# Absorbed energy profile and ballistic range from two electron temperatures

## Problem

A model metal film, thickness $d=$ 100 nm, absorbs a short pulse at normal incidence: vacuum wavelength $\lambda=$ 400 nm, incident fluence $F=$ 2 J/m², initial temperature $T_0=$ 300 K. Its electronic heat capacity per volume is $\gamma T$, with an assumed $\gamma=$ 70 J m⁻³ K⁻².

The data below are made for the exercise and rounded. Errors are independent standard errors.

| Datum | Value | Error |
|---|---|---|
| front electron temperature $T_f$ (at $z=0$) | 776 K | 5 K |
| back electron temperature $T_b$ (at $z=d$) | 553 K | 5 K |
| ratio $\rho$ of energies transmitted by two auxiliary films of the same metal, the second thicker by $\Delta=$ 20 nm | 3.5 | 0.1 |
| relative error $\epsilon_F$ of $F$ | – | 0.03 |

Find the extinction coefficient $k$, the ballistic range $\delta_b$ and the absorbed fraction $A$ of the incident fluence.

## Model

**Premises**
- Homogeneous, nonmagnetic metal; constant optical index during the pulse; backward wave in the film dropped.
- The auxiliary films have the same entrance and exit interfaces.
- Temperatures are read after ballistic spreading and local thermalisation of the electrons, before diffusion and before heat passes to the lattice.
- $d$, $\Delta$, $\lambda$, $T_0$ and $\gamma$ carry no error.

**Optical profile.** With time factor $e^{-i\omega t}$ and index $n+ik$, the field varies as $e^{2\pi i(n+ik)z/\lambda}$. The Poynting flux follows its squared modulus. Integrated over the pulse,

$$\Phi(z)=\Phi_0e^{-z/\delta},\qquad \delta=\frac{\lambda}{4\pi k}.$$

The absorbed energy per volume is $-d\Phi/dz$. The film takes up $AF=\Phi_0(1-e^{-d/\delta})$, so

$$u_{\rm opt}(z)=\frac{AF\,e^{-z/\delta}}{\delta\,(1-e^{-d/\delta})}.$$

**Ballistic spreading.** The model replaces $\delta$ by $L=\delta+\delta_b$, in the normalisation too, which keeps the energy $AF$ in the film:

$$u(z)=\frac{AF\,e^{-z/L}}{L\,(1-e^{-d/L})}.$$

**Temperature jump.** Integrating $\gamma T$ from $T_0$ to $T$ gives

$$u=\frac{\gamma}{2}(T^2-T_0^2)=\bar C\,(T-T_0),\qquad \bar C=\frac{\gamma}{2}(T+T_0).$$

$\bar C$ is the mean heat capacity over the rise. The front jump therefore tends to $AF/(\bar CL)$ for $d\gg L$ and to $AF/(\bar Cd)$ for $d\ll L$. Without ballistic spreading, $L=\delta$.

## Inversion

**1. Optical depth.** The interface factors cancel in $\rho=e^{\Delta/\delta}$:

$$\delta=\frac{\Delta}{\ln\rho},\qquad k=\frac{\lambda\ln\rho}{4\pi\Delta}.$$

Hence $\delta=$ 16.0 nm.

**2. Energy densities.** The two temperatures give $u_f=$ 17.9 J/cm³ and $u_b=$ 7.55 J/cm³.

**3. Deposition length.** The profile gives $r=u_f/u_b=e^{d/L}$, so

$$L=\frac{d}{\ln r},\qquad \delta_b=\frac{d}{\ln r}-\frac{\Delta}{\ln\rho}.$$

Here $r=$ 2.37 and $L=$ 116 nm. Both $\gamma$ and $F$ cancel from $L$.

**4. Absorbed fraction.** Integrating $u$ over the film gives $AF=L(u_f-u_b)$, hence

$$A=\frac{d}{F}\,\frac{u_f-u_b}{\ln(u_f/u_b)}.$$

$A$ is proportional to the assumed $\gamma$.

## Errors, to first order

For $j=f,b$, differentiating $u_j$ gives its relative error

$$\epsilon_j=\frac{2T_j\sigma_T}{T_j^2-T_0^2}.$$

These are 0.0152 at the front and 0.0256 at the back.

**Lengths.** From $d\delta=-(\delta^2/\Delta)\,d\ln\rho$ and $dL=-(L^2/d)\,d\ln r$,

$$\sigma_\delta=\frac{\delta^2}{\Delta}\frac{\sigma_\rho}{\rho},\qquad
\sigma_L=\frac{L^2}{d}\sqrt{\epsilon_f^2+\epsilon_b^2},\qquad
\sigma_{\delta_b}=\sqrt{\sigma_L^2+\sigma_\delta^2}.$$

Numerically, $\sigma_\delta=$ 0.364 nm and $\sigma_L=$ 3.99 nm: the temperatures contribute more to $\sigma_{\delta_b}$ than the transmission ratio does. At fixed $\epsilon_f,\epsilon_b$, the relative error $\sigma_L/L$ grows as $L/d$, so a flatter profile determines $L$ less well.

**Extinction coefficient.** Since $k\propto1/\delta$, $\sigma_k/k=\sigma_\delta/\delta$.

**Absorbed fraction.** Differentiating $\ln A$,

$$d\ln A=a\,d\ln u_f+b\,d\ln u_b-d\ln F,$$

$$a=\frac{r}{r-1}-\frac1{\ln r},\qquad b=\frac1{\ln r}-\frac1{r-1},\qquad a+b=1.$$

Thus

$$\frac{\sigma_A}{A}=\sqrt{a^2\epsilon_f^2+b^2\epsilon_b^2+\epsilon_F^2},$$

with $a=$ 0.571 and $b=$ 0.429.

## Result

| Parameter | Value | Standard error |
|---|---|---|
| $k$ | 1.99 | 0.05 |
| $\delta_b$ | 99.7 nm | 4.0 nm |
| $A$ | 0.600 | 0.020 |

- $\rho$, $T_f$ and $T_b$ fix three parameters. No residual remains to test the model.
- $d/L=$ 0.864. The front energy density is 1.49 times the thin-film limit $AF/d$ and 1.73 times the thick-film limit $AF/L$. The full normalisation is needed.
- Setting $\delta_b=0$ at the same $A$ gives a front jump

$$\sqrt{T_0^2+\frac{2AF}{\gamma\delta(1-e^{-d/\delta})}}-T_0,$$

which is 1200 K, against 476 K in the data. In this model, ballistic spreading lowers the front jump by a factor of 2.52.

The electron temperature is plotted against depth for the inferred $\delta_b$ and for $\delta_b=0$, with $d=$ 100 nm and the same absorbed energy $AF$ in both cases. With spreading, the curve passes through the two temperatures used in the inversion. Without it, the front is much hotter and the back stays close to $T_0$.

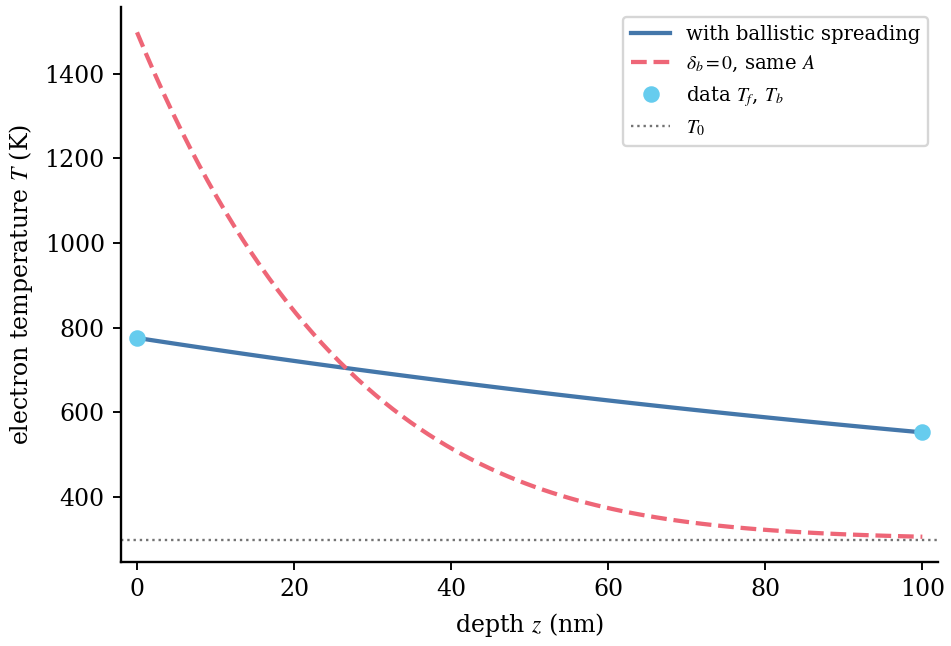

